# Poisson's ratio from a fading series

**Problem.** An isotropic elastic solid contains equal, empty spherical pores on a simple cubic lattice, an idealized model of a porous film. The pores fill a fraction $f=0.30$ of the volume. Find the Poisson's ratio $\nu$ of the solid between them.

The strain in the pores is calculated as a series, with each pore's strain taken as uniform. Step 0 is the applied strain. Each later step adds the strain that the pores cause in one another and in themselves in response to the step before.

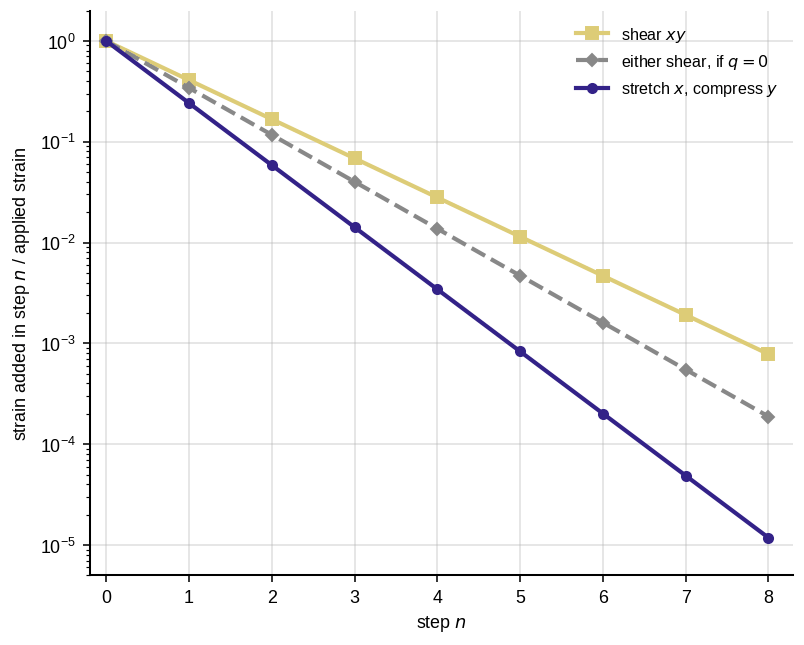

**Given.** Each step multiplies the last by a factor $r$:

$$r_{\text{shear}}=r_0+\tfrac23\eta q,\qquad r_{\text{stretch}}=r_0-\eta q,$$

$$r_0=(1-f)\left(\tfrac23-\tfrac{4}{15}\eta\right),\qquad \eta=\frac{1}{2(1-\nu)}.$$

The number $q$ measures how strongly the pore arrangement departs from isotropy. It is not given. Use only the two coloured lines, and keep the grey one for a check.

**Solution.**

*1. Read the factors.* The lines are straight on a logarithmic axis, so one factor describes each whole line. The last yellow square lies near $8\times10^{-4}$, and its eighth root is $r_{\text{shear}}=0.410$. Treat the last dark blue circle in the same way: $r_{\text{stretch}}=0.243$.

*2. Remove the lattice.* A cubic crystal has three independent shears of the $xy$ kind and two of the stretch–compress kind. Weighted by these numbers, the $q$ terms cancel:

$$r_0=\frac{3(0.410)+2(0.243)}{5}=0.343.$$

*3. Solve for the solid.* Dividing by $1-f$ gives $0.343/0.70=0.490$. Hence

$$\eta=\tfrac{15}{4}(0.667-0.490)=0.664,\qquad \nu=1-\frac{1}{2(0.664)}\approx0.25.$$

**Check.** With $q=0$, both shears would shrink by $r_0$ per step. Step 8 should then stand at $0.343^8\approx1.9\times10^{-4}$. Compare this with the last grey diamond, which played no part in the solution.

**Why read at step 8?** Between $\nu=0$ and $\nu=0.5$, $r_0$ falls only from 0.373 to 0.280, so the factors must be known well. A 5% reading error in both coloured points at step 1, in the same direction, would shift $\nu$ by about 0.1. At step 8 the eighth root reduces the same error to about 0.6% in $r$, and the shift in $\nu$ to about 0.01. The far end of the plot, where the added strain hardly matters to the pores, is the best place to measure the solid around them.